PROBLEM. Self-trapping of an electron at oxygen in ZnTe

An oxygen atom on a tellurium site of ZnTe is represented by a model centre. One electron moves in an infinite, rigid crystal band with the density of states per site

ρ(ε) = √(B² − ε²)/(πB²/2), −B ≤ ε ≤ B.

The oxygen site lowers the electron's site energy by D. A static, classical distortion q of this site alone lowers it by a further gq and costs the elastic energy Kq²/2. An electron confined wholly to the site would gain the relaxation energy E_R. Spin and temperature play no part.

Data, all assumed model parameters:
half-bandwidth B = 2.0 eV
relaxation energy E_R = 1.2 eV
oxygen attraction D = 0.6 eV
attraction of a stronger centre, for part (d), D′ = 1.2 eV

The energy zero is the free state: electron at the band bottom, q = 0.

(a) Derive the energy W as a function of the total site attraction V = D + gq.
(b) Can the electron self-trap in the same crystal without oxygen (D = 0)?
(c) Find the trapped state at oxygen and the barrier to reach it.
(d) Repeat for the stronger centre.

SOLUTION

(a) Energy function

For a wholly confined electron, Kq²/2 − gq has its minimum −(g²/K)/2, so E_R = (g²/K)/2. With gq = V − D, the elastic energy is

Kq²/2 = (V − D)²/(4E_R).

A bound state at energy E < −B satisfies 1 = −V G(E), where

G(E) = ∫ρ(ε)dε/(E − ε) = [E + √(E² − B²)]/(B²/2).

Hence √(E² − B²) = −E − (B²/2)/V. Squaring gives

E = −V − (B/2)²/V.

The right-hand side before squaring must be positive, which requires V > B/2. The depth below the band bottom is

−B − E = V + (B/2)²/V − B = (V − B/2)²/V.

Therefore

W(V) = (V − D)²/(4E_R) − (V − B/2)²/V for V > B/2,
W(V) = (V − D)²/(4E_R) for V ≤ B/2.

For V > B/2 the slope is

W′(V) = (V − D)/(2E_R) − 1 + (B/2)²/V²,

and it vanishes at

V = D + 2E_R[1 − (B/2)²/V²].

(b) Crystal without oxygen

With D = 0 the stationary condition becomes E_R = (V³/2)/(V² − B²/4). For V > B/2 its right-hand side is smallest at V = √3 B/2, where

E_R/B = (√3/2)³ = 0.6495.

Above this ratio there are two stationary points, and the one at larger V is a minimum.

The trapped minimum is level with the free state when W = 0 as well. Inserting the stationary condition into the elastic term gives

(V²/2 − B²/8)/V = (V − B/2)²/V,

so V = 3B/2 and E_R/B = (3/2)³/4 = 0.8438. At fixed V > 0, W falls as E_R rises, so the trapped state is stable above this ratio.

Here E_R/B = 0.600, below both thresholds. The electron does not self-trap without oxygen.

(c) Oxygen centre

Since D < B/2 = 1.00 eV, the undistorted centre binds no electron. The stationary condition, multiplied by V², is

V³ − (D + 2E_R)V² + E_R B²/2 = 0.

Its two roots above B/2 are

V₁ = 1.134 eV and V₂ = 2.661 eV.

W′ is positive at V = B/2, negative between the roots and positive beyond V₂. Thus V₁ is the barrier top and V₂ the trapped minimum.

At V₁:
elastic energy = 0.0594 eV
electron depth = 0.0159 eV
W(V₁) = 0.0436 eV

At V₂:
elastic energy = 0.885 eV
electron depth = 1.04 eV
W(V₂) = −0.152 eV

The trapped state is stable, because W(V₂) < 0. The barrier is 0.0436 eV for trapping and W(V₁) − W(V₂) = 0.195 eV for release. Neither the attraction D nor the relaxation E_R traps the electron alone; together they do. This is extrinsic self-trapping.

(d) Stronger centre

Now D′ > B/2, so the electron is bound even at q = 0, where V = D′ and

W(D′) = −(D′ − B/2)²/D′ = −0.0333 eV.

The slope there is

W′(D′) = −[1 − B²/(4D′²)] = −0.306,

which is negative. For V > B/2, W′ is a convex function of V that tends to +∞. Being negative at D′, it has one zero beyond D′. The energy therefore falls from V = D′ to a single minimum without a barrier. The cubic with D′ in place of D gives

V₃ = 3.391 eV, W(V₃) = −0.686 eV.

The crystal without oxygen, the oxygen centre and the stronger centre are compared through their energies W(V), with B = 2.0 eV and E_R = 1.2 eV the same for all three. Without oxygen the energy only rises from the free state. At the oxygen centre a low barrier precedes a minimum below zero, and at the stronger centre the energy falls without a barrier to a deeper minimum.

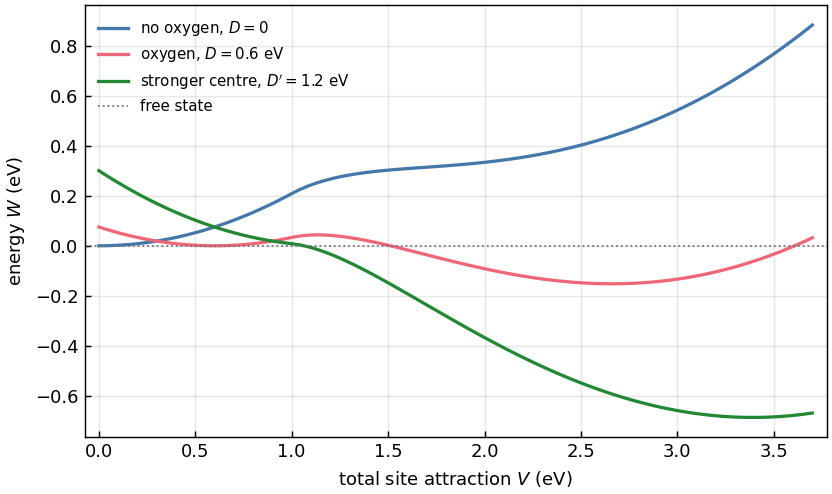

ANSWERS
(a) W(V) as derived above.
(b) No self-trapping without oxygen.
(c) Trapped state at −0.152 eV, behind a barrier of 0.0436 eV.
(d) Trapped state at −0.686 eV, with no barrier.